**Student:** This attempt is wrong, but I cannot find the fault. A GaAs wafer of diameter $2a$ = 150 mm, with Poisson's ratio $\nu$ = 0.31, rests under its own weight on a concentric ring. I want the ring radius $b$ that puts centre and rim at equal height.

**Lecturer:** State your premises first.

**Student:** I model the wafer as an isotropic, linearly elastic Kirchhoff plate of density $\rho$, Young's modulus $E$ and uniform thickness $h\ll a$, with deflections much smaller than $h$. The load per area is $q=\rho gh$, and the rigidity is $D=Eh^3/[12(1-\nu^2)]$. The ring exerts a vertical line force and no moment, and the rim is free.

The deflection $w$ counts downward. If $L(r)$ is the net downward force on the disc inside radius $r$, the shear force per length that holds this disc up is $Q=L/(2\pi r)$. The plate equation and the condition of zero rim moment are

$$D\frac{d}{dr}\nabla^2w=Q,\qquad \left[\frac{d^2w}{dr^2}+\frac{\nu}{r}\frac{dw}{dr}\right]_{r=a}=0.$$

I define

$$t=\frac{r^2}{a^2},\quad x=\frac{b^2}{a^2},\quad k=\frac{1-\nu}{1+\nu},\quad L=\pi a^2q\,\ell,\quad w=\frac{qa^4}{64D}\,u.$$

With primes for $d/dt$ and $y=tu'$, the problem becomes

$$y''=\frac{4\ell}{t},\qquad y(0)=0,\qquad 2y'(1)=(1-\nu)\,y(1).$$

Slope and moment are continuous at the ring, so $y$ and $y'$ are too. Integration by parts gives $y'(1)-y(1)=4\int_0^1\ell\,dt$, and the rim condition then gives $y'(1)=-4k\int_0^1\ell\,dt$. Integrating by parts twice, I find the scaled depth of the rim below the centre:

$$H=u(1)-u(0)=\int_0^1\frac{y}{t}\,dt=y'(1)+\int_0^1t(\ln t-1)\,y''\,dt.$$

Therefore

$$H=-4\int_0^1\ell\,W\,dt,\qquad W(t)=1+k-\ln t.\tag{1}$$

**Lecturer:** That holds, and $W>0$ on the whole interval because $1+k=2/(1+\nu)$. What is your $\ell$?

**Student:** Inside the ring, $L=\pi r^2q$, so $\ell=t$. Outside, I take the weight of the inner disc minus the ring reaction, which is the whole weight $\pi a^2q$:

$$\ell_{\rm w}=x-1\qquad(t>x).\qquad\textbf{(wrong)}\tag{2}$$

Equation (1) then gives

$$H_{\rm w}=8-16x+5x^2+(4x-2x^2)\ln x+2k(2-4x+x^2).\qquad\textbf{(wrong)}$$

This vanishes at $x_{\rm w}$ = 0.539, so my wrong radius is 55.0 mm. Yet it passes a check: at $x=1$ it gives $-(3+2k)=-(5+\nu)/(1+\nu)$, the sag of a plate simply supported at its rim.

**Lecturer:** At $x=1$ there is no overhang, so that check says nothing about line (2). Evaluate your shear force at the rim.

**Student:** It is $Q(a)=-qa(1-x)/2$, which is not zero.

**Lecturer:** That is the symptom. Nothing touches a free rim, so the shear force must vanish there. To be in equilibrium, your plate needs a downward line load on its rim equal to 46% of the wafer's weight.

**Student:** But I did count the overhang. My ring carries the whole wafer.

**Lecturer:** You counted it in the reaction and omitted it from the load. Line (2) is the faulty one. A cut at $r>b$ also encloses the overhanging annulus between $b$ and $r$, whose weight is $\pi q(r^2-b^2)$. Leaving it out amounts to moving the entire weight of the overhang to the rim.

**Student:** Then why not set $Q=0$ everywhere outside the ring? That frees the rim.

**Lecturer:** That makes the overhang weightless. Equation (1) would give $H=-4\int_0^x tW\,dt$, which is negative for every $x>0$, so no ring would level the wafer. Keep all three forces instead:

$$L=\pi b^2q+\pi q(r^2-b^2)-\pi a^2q,\qquad \ell=t-1\qquad(t>x).$$

Now $Q(a)=0$, and $-L$ is the weight hanging beyond the cut. Insert this in (1).

**Student:** The term $t$ now runs over the whole plate:

$$H=-4\int_0^1tW\,dt+4\int_x^1W\,dt=-(3+2k)+4\left[(2+k)(1-x)+x\ln x\right].$$

Centre and rim are therefore level when

$$\boxed{H=5-8x+4x\ln x+2\,\frac{1-\nu}{1+\nu}\,(1-2x)=0.}$$

Could there be a second root? And shouldn't a thinner wafer need a different ring?

**Lecturer:** $H$ runs from $5+2k$ as $x\to0$ to $-(3+2k)$ at $x=1$, with $dH/dx=-4W(x)<0$, so there is one root. Thickness, modulus and density enter through the prefactor

$$\frac{qa^4}{64D}=\frac{3\rho g(1-\nu^2)a^4}{16Eh^2}.$$

Within your premises, thinning magnifies any height difference but leaves the levelling radius unchanged.

**Student:** How far off was I?

**Lecturer:** The omitted load fixes the direction:

$$H_{\rm w}-H=4\int_x^1(t-x)\,W\,dt>0\qquad(x<1).$$

You overestimated the droop of the rim, so you put the ring too far out. For the isotropic model of this wafer:

| Shear force outside the ring | $x$ | $b/a$ | $b$ (mm) |
|---|---|---|---|
| Overhang load omitted (wrong) | 0.539 | 0.734 | 55.0 |
| Overhang load included | 0.457 | 0.676 | 50.7 |

Your radius is too large by 4.3 mm, or 8.5%.

**Student:** Does so small a shift matter to the height?

**Lecturer:** At your radius the correct formula gives $H$ = −0.724, against −4.05 for support at the rim. Your ring leaves the centre below the rim by 18% of the rim-supported sag, whereas the ring of radius 50.7 mm levels them.

Your curve lies above the correct one, so it crosses zero at 55.0 mm instead of 50.7 mm, and the two meet only at $b=a$, exactly where you made your check. They show the scaled depths $H_{\rm w}$ and $H$ of the rim below the centre against the ring radius $b$, for $2a$ = 150 mm and $\nu$ = 0.31.

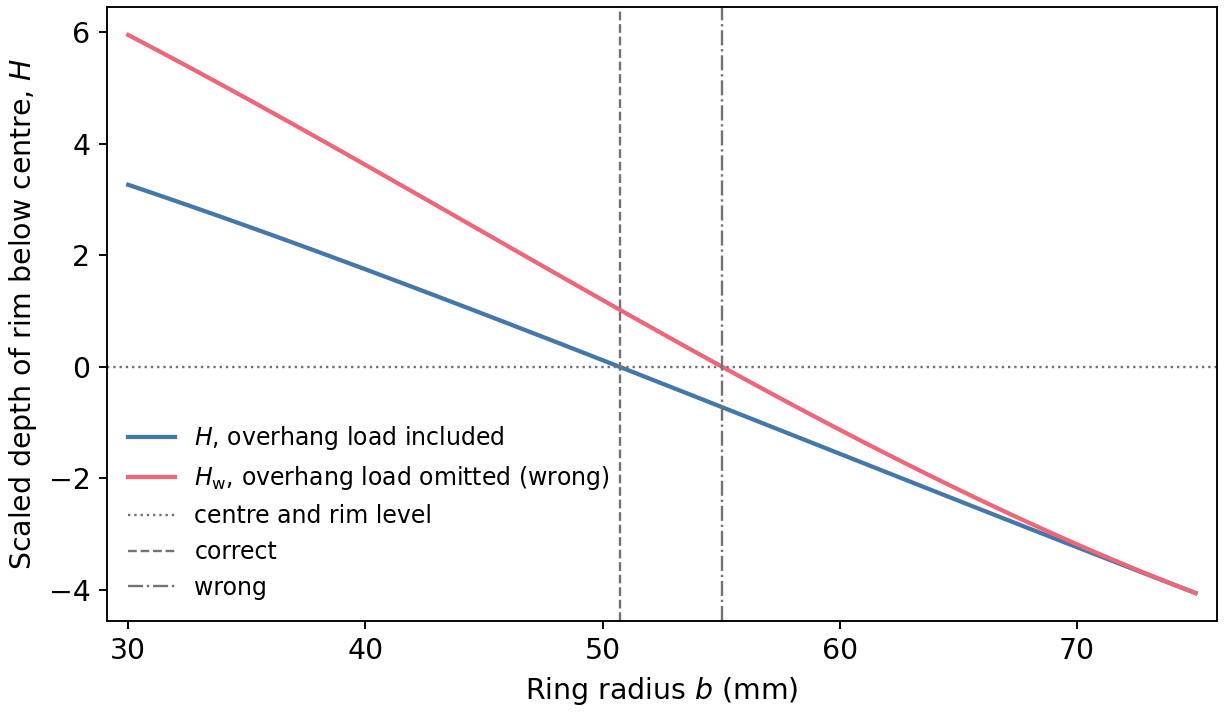

